# Fresnel equation of wave normals

**Result.** For a plane wave with unit wave normal $\mathbf s$ in a transparent crystal with principal relative permittivities $\varepsilon_1,\varepsilon_2,\varepsilon_3$, the refractive index $n$ obeys

$$\sum_{i=1}^{3}\frac{\varepsilon_i s_i^2}{n^2-\varepsilon_i}=0$$

whenever $n^2$ differs from every $\varepsilon_i$. Cleared of fractions, the equation is a quadratic in $n^2$ that holds for every $\mathbf s$. Its roots are the squared semi-axes of the central section of the index ellipsoid normal to $\mathbf s$, and the $\mathbf D$ vectors lie along these semi-axes.

## 1. Premises and conventions

- SI units; a single angular frequency $\omega>0$.
- The crystal is homogeneous, has no free charge or free current, and is non-magnetic: $\mathbf B=\mu_0\mathbf H$.
- The response is linear and local: $\mathbf D=\varepsilon_0\,\boldsymbol\varepsilon\,\mathbf E$. The tensor $\boldsymbol\varepsilon$ is real, symmetric, positive definite and independent of the wave vector.
- A real symmetric tensor has orthogonal principal axes. All components refer to these axes, so $D_i=\varepsilon_0\varepsilon_iE_i$ with $\varepsilon_i>0$. Sums are written out; a repeated index implies none.
- All fields vary as the real part of (amplitude) $\times\, e^{i(\mathbf k\cdot\mathbf r-\omega t)}$, with
$$\mathbf k=\frac{\omega n}{c}\,\mathbf s,\qquad |\mathbf s|=1,\qquad n>0,\qquad c^2=\frac{1}{\varepsilon_0\mu_0}.$$
 Here $\mathbf s$ is real, and $\mathbf E,\mathbf D,\mathbf H$ denote amplitudes.
- Abbreviation: $u=n^2$.

## 2. From Maxwell's equations to one vector equation

For the assumed plane wave, $\nabla\to i\mathbf k$ and $\partial_t\to-i\omega$. The two curl equations become

$$\mathbf k\times\mathbf E=\omega\mu_0\mathbf H,\qquad \mathbf k\times\mathbf H=-\omega\mathbf D .$$

Take $\mathbf k\times$ the first and insert the second:

$$\mathbf k\times(\mathbf k\times\mathbf E)=-\omega^2\mu_0\mathbf D .$$

The triple-product rule with $|\mathbf s|=1$ gives $\mathbf s\times(\mathbf s\times\mathbf E)=\mathbf s(\mathbf s\cdot\mathbf E)-\mathbf E$. Hence

$$\frac{\omega^2n^2}{c^2}\left[\mathbf s(\mathbf s\cdot\mathbf E)-\mathbf E\right]=-\omega^2\mu_0\mathbf D .$$

Divide by $-\omega^2\mu_0$ and use $1/(\mu_0c^2)=\varepsilon_0$:

$$\boxed{\;\mathbf D=\varepsilon_0n^2\left[\mathbf E-\mathbf s(\mathbf s\cdot\mathbf E)\right]\;}\tag{1}$$

The scalar product of (1) with $\mathbf s$ is

$$\mathbf s\cdot\mathbf D=0. \tag{2}$$

So $\mathbf D$ is transverse to the wave normal.

Conversely, let $\mathbf E\neq0$ satisfy (1), and define $\mathbf H=(n/\mu_0c)\,\mathbf s\times\mathbf E$. The first curl equation then holds by definition and the second by (1). The divergence conditions $\mathbf s\cdot\mathbf D=0$ and $\mathbf s\cdot\mathbf H=0$ hold as well. Equation (1) is therefore equivalent to the full set of Maxwell equations for this wave.

## 3. The Fresnel equation

Put $D_i=\varepsilon_0\varepsilon_iE_i$ into (1) and collect the terms in $E_i$:

$$(u-\varepsilon_i)\,E_i=u\,s_i\,(\mathbf s\cdot\mathbf E),\qquad i=1,2,3. \tag{3}$$

Suppose first that $u\neq\varepsilon_i$ for all $i$. If $\mathbf s\cdot\mathbf E$ vanished, (3) would give $\mathbf E=0$, which is no wave. So $\mathbf s\cdot\mathbf E\neq0$ and

$$E_i=\frac{u\,s_i}{u-\varepsilon_i}\,(\mathbf s\cdot\mathbf E). \tag{4}$$

Transversality (2) reads $\sum_i\varepsilon_is_iE_i=0$. Insert (4) and divide by the non-zero factor $u\,(\mathbf s\cdot\mathbf E)$:

$$\boxed{\;\sum_{i=1}^{3}\frac{\varepsilon_is_i^2}{n^2-\varepsilon_i}=0\;}\tag{5}$$

**Equivalent form.** Since

$$\frac{1}{1/u-1/\varepsilon_i}=\frac{u\,\varepsilon_i}{\varepsilon_i-u}=-u\,\frac{\varepsilon_i}{u-\varepsilon_i},$$

multiplying (5) by $-u$ gives

$$\sum_{i=1}^{3}\frac{s_i^2}{1/n^2-1/\varepsilon_i}=0. \tag{6}$$

## 4. The form without fractions

The case $u=\varepsilon_i$ was set aside in (4). A determinant covers it. Write (3) as $M\mathbf E=0$ with

$$M=L-u\,\mathbf s\mathbf s^{T},\qquad L=\mathrm{diag}(u-\varepsilon_1,\;u-\varepsilon_2,\;u-\varepsilon_3).$$

A non-zero $\mathbf E$ exists if and only if $\det M=0$. For invertible $L$ the matrix determinant lemma gives

$$\det M=\det L\left[1-\sum_i\frac{u\,s_i^2}{u-\varepsilon_i}\right].$$

Replace the 1 by $\sum_is_i^2$ and combine term by term:

$$s_i^2-\frac{u\,s_i^2}{u-\varepsilon_i}=-\frac{\varepsilon_is_i^2}{u-\varepsilon_i}.$$

Multiplication by $\det L$ removes the denominators, so $\det M=-G(u)$ with

$$G(u)=\varepsilon_1s_1^2(u-\varepsilon_2)(u-\varepsilon_3)+\varepsilon_2s_2^2(u-\varepsilon_1)(u-\varepsilon_3)+\varepsilon_3s_3^2(u-\varepsilon_1)(u-\varepsilon_2). \tag{7}$$

Both sides are polynomials in $u$ and agree at all but at most three points, so they agree everywhere. The condition for a wave is thus $G(n^2)=0$ for every $\mathbf s$, including the case $n^2=\varepsilon_i$.

Expand (7), using $\sum_is_i^2=1$ in the constant term:

$$A\,n^4-B\,n^2+C=0, \tag{8}$$

$$A=\sum_i\varepsilon_is_i^2,\qquad C=\varepsilon_1\varepsilon_2\varepsilon_3,$$

$$B=\varepsilon_1s_1^2(\varepsilon_2+\varepsilon_3)+\varepsilon_2s_2^2(\varepsilon_1+\varepsilon_3)+\varepsilon_3s_3^2(\varepsilon_1+\varepsilon_2).$$

Because $A>0$, this is a genuine quadratic in $n^2$:

$$n^2=\frac{B\mp\sqrt{B^2-4AC}}{2A}. \tag{9}$$

## 5. Two real indices and orthogonal $\mathbf D$ vectors

Let $\eta=\boldsymbol\varepsilon^{-1}=\mathrm{diag}(1/\varepsilon_1,1/\varepsilon_2,1/\varepsilon_3)$, so that $\varepsilon_0\mathbf E=\eta\mathbf D$. Let $P=1-\mathbf s\mathbf s^T$ project onto the plane normal to $\mathbf s$. Equation (1) is $\mathbf D=\varepsilon_0u\,P\mathbf E$, hence

$$P\,\eta\,\mathbf D=\frac{1}{n^2}\,\mathbf D,\qquad P\mathbf D=\mathbf D. \tag{10}$$

Conversely, a non-zero $\mathbf D$ obeying (10) gives a field $\mathbf E=\eta\mathbf D/\varepsilon_0$ that satisfies (1).

Within the plane normal to $\mathbf s$, (10) is the eigenvalue problem of a real symmetric $2\times2$ matrix $\eta_\perp$. Its elements are $\mathbf a\cdot\eta\mathbf a$, $\mathbf a\cdot\eta\mathbf b$ and $\mathbf b\cdot\eta\mathbf b$, for orthonormal $\mathbf a,\mathbf b$ normal to $\mathbf s$. For every non-zero $\mathbf x$ in the plane, $\mathbf x\cdot\eta\mathbf x=\sum_ix_i^2/\varepsilon_i>0$, so both eigenvalues are positive. Call them $1/n_a^2$ and $1/n_b^2$ with $n_a\le n_b$.

**Link to the quadratic.** A positive $u$ solves (8) if and only if a wave exists, hence if and only if $1/u$ is an eigenvalue of $\eta_\perp$.

- Distinct eigenvalues supply both roots of (8).
- If the eigenvalues coincide, (8) has the positive root $n_a^2$. The product of the roots is $C/A>0$, so the other root is positive too. It must then also be the reciprocal of an eigenvalue, and the root is double.

**Orthogonality.** Let $\mathbf D_a,\mathbf D_b$ be real solutions of (10) for $n_a\neq n_b$. Multiply the equation for $\mathbf D_b$ by $\mathbf D_a$, and the equation for $\mathbf D_a$ by $\mathbf D_b$. Since $P\mathbf D=\mathbf D$ for both vectors,

$$\mathbf D_a\cdot\eta\mathbf D_b=\frac{\mathbf D_a\cdot\mathbf D_b}{n_b^2},\qquad \mathbf D_b\cdot\eta\mathbf D_a=\frac{\mathbf D_a\cdot\mathbf D_b}{n_a^2}.$$

The left-hand sides are equal because $\eta$ is symmetric. Subtraction gives

$$\left(\frac1{n_a^2}-\frac1{n_b^2}\right)\mathbf D_a\cdot\mathbf D_b=0\quad\Rightarrow\quad\mathbf D_a\cdot\mathbf D_b=0. \tag{11}$$

If $n_a=n_b$, every $\mathbf D$ normal to $\mathbf s$ solves (10), and an orthogonal pair can be chosen.

**Directions.** When $u\neq\varepsilon_i$ for all $i$, multiplying (4) by $\varepsilon_0\varepsilon_i$ gives

$$D_1:D_2:D_3=\frac{\varepsilon_1s_1}{u-\varepsilon_1}:\frac{\varepsilon_2s_2}{u-\varepsilon_2}:\frac{\varepsilon_3s_3}{u-\varepsilon_3}. \tag{12}$$

## 6. The section of the index ellipsoid

The index ellipsoid is the surface

$$\frac{x_1^2}{\varepsilon_1}+\frac{x_2^2}{\varepsilon_2}+\frac{x_3^2}{\varepsilon_3}=1,\qquad\text{that is}\qquad \mathbf x\cdot\eta\mathbf x=1 .$$

Its central section normal to $\mathbf s$ consists of the points that also satisfy $\mathbf s\cdot\mathbf x=0$. Let $\mathbf d_a,\mathbf d_b$ be unit vectors along $\mathbf D_a,\mathbf D_b$, and write $\mathbf x=\xi\,\mathbf d_a+\zeta\,\mathbf d_b$. By (10) and (11),

$$\mathbf d_a\cdot\eta\mathbf d_a=\frac1{n_a^2},\qquad \mathbf d_b\cdot\eta\mathbf d_b=\frac1{n_b^2},\qquad \mathbf d_a\cdot\eta\mathbf d_b=0 .$$

The section is therefore

$$\frac{\xi^2}{n_a^2}+\frac{\zeta^2}{n_b^2}=1. \tag{13}$$

This is an ellipse with semi-axes $n_a$ along $\mathbf D_a$ and $n_b$ along $\mathbf D_b$, or a circle if $n_a=n_b$.

## 7. Consequences for a biaxial crystal

Let $\varepsilon_1<\varepsilon_2<\varepsilon_3$.

**Bounds.** From (7),

$$G(\varepsilon_1)=\varepsilon_1s_1^2(\varepsilon_1-\varepsilon_2)(\varepsilon_1-\varepsilon_3)\ge0,$$
$$G(\varepsilon_2)=\varepsilon_2s_2^2(\varepsilon_2-\varepsilon_1)(\varepsilon_2-\varepsilon_3)\le0,$$
$$G(\varepsilon_3)=\varepsilon_3s_3^2(\varepsilon_3-\varepsilon_1)(\varepsilon_3-\varepsilon_2)\ge0.$$

If all $s_i\neq0$, the three inequalities are strict. The sign changes then place one root in each interval:

$$\varepsilon_1<n_a^2<\varepsilon_2<n_b^2<\varepsilon_3. \tag{14}$$

No root equals an $\varepsilon_i$ in this case, so (5) yields both indices.

**Optic axes.** A double root requires $G\ge0$ everywhere, since $A>0$. Hence $G(\varepsilon_2)=0$ and $s_2=0$. Then (7) factorises:

$$G(u)=(u-\varepsilon_2)\left[\varepsilon_1s_1^2(u-\varepsilon_3)+\varepsilon_3s_3^2(u-\varepsilon_1)\right].$$

The bracket vanishes at $u=\varepsilon_1\varepsilon_3/(\varepsilon_1s_1^2+\varepsilon_3s_3^2)$. Setting this equal to $\varepsilon_2$ with $s_1^2+s_3^2=1$ gives

$$s_1^2=\frac{\varepsilon_3(\varepsilon_2-\varepsilon_1)}{\varepsilon_2(\varepsilon_3-\varepsilon_1)},\qquad s_3^2=\frac{\varepsilon_1(\varepsilon_3-\varepsilon_2)}{\varepsilon_2(\varepsilon_3-\varepsilon_1)}. \tag{15}$$

Both values are positive. The sign choices give four vectors $\mathbf s$, which form two lines: the two optic axes, along which the section (13) is a circle.

The angle $\theta$ from principal axis 3 to $\mathbf s$ is varied in the plane $s_2=0$, and the two indices are plotted for assumed principal indices $\sqrt{\varepsilon_i}$ of 2.05, 2.10 and 2.20. One index stays at $\sqrt{\varepsilon_2}$, while the other rises from $\sqrt{\varepsilon_1}$ to $\sqrt{\varepsilon_3}$ and falls back. The curves cross at the two optic axes, which lie 36.7° on either side of the line of principal axis 3.

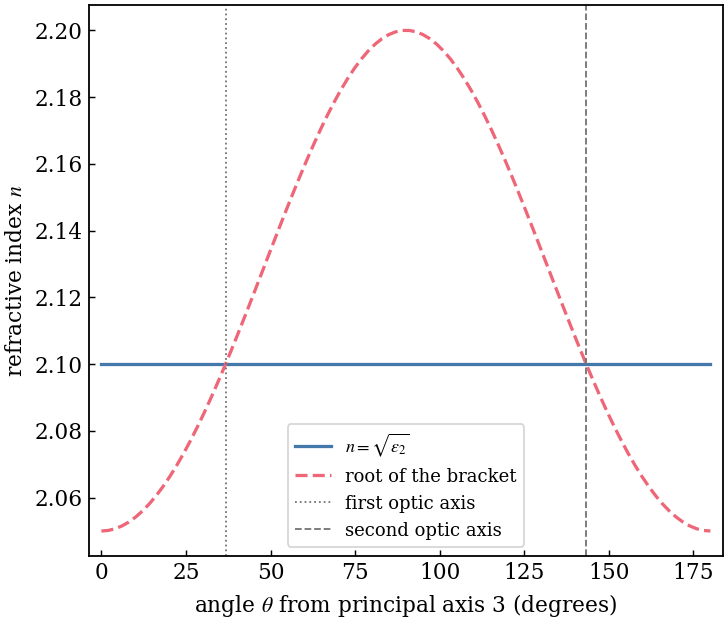

## 8. Numerical illustration: a biaxial memory-oxide layer

Take a model memory-oxide layer: a transparent biaxial crystal of uniform orientation. Its principal indices $\sqrt{\varepsilon_i}$ are assumed to be 2.05, 2.10 and 2.20. The layer normal is assumed to have components $(1,2,2)/3$ along the principal axes.

Light of vacuum wavelength 633 nm falls on the layer at normal incidence. The component of $\mathbf k$ along a flat surface is continuous and is zero here, so $\mathbf s$ is the layer normal: $s_1^2=1/9$, $s_2^2=s_3^2=4/9$.

**Permittivities.** $\varepsilon_1=$ 4.2025, $\varepsilon_2=$ 4.4100, $\varepsilon_3=$ 4.8400.

**Coefficients of (8).** $A=$ 4.578056, $B=$ 40.56898, $C=$ 89.69984.

**Roots from (9).**

- $n_a^2=$ 4.2343, so $n_a=$ 2.0577.
- $n_b^2=$ 4.6274, so $n_b=$ 2.1511.

The roots lie in the intervals required by (14).

**Directions from (12), normalised to unit length.**

- $\mathbf d_a$ has components 0.929, −0.352, −0.112.
- $\mathbf d_b$ has components 0.160, 0.657, −0.737.

The two vectors are orthogonal to each other and to $\mathbf s$, as (11) and (2) require.

**Phase difference.** Each wave gains the phase $\omega nd/c$ in one pass through a thickness $d$. With $\omega/c=2\pi/\lambda$, where $\lambda$ is the vacuum wavelength, the difference is

$$\Delta\varphi=\frac{2\pi}{\lambda}\,(n_b-n_a)\,d .$$

The index difference is $n_b-n_a=$ 0.0934. For an assumed thickness of 10 nm, the model layer gives $\Delta\varphi=$ 0.00927 rad in a single pass.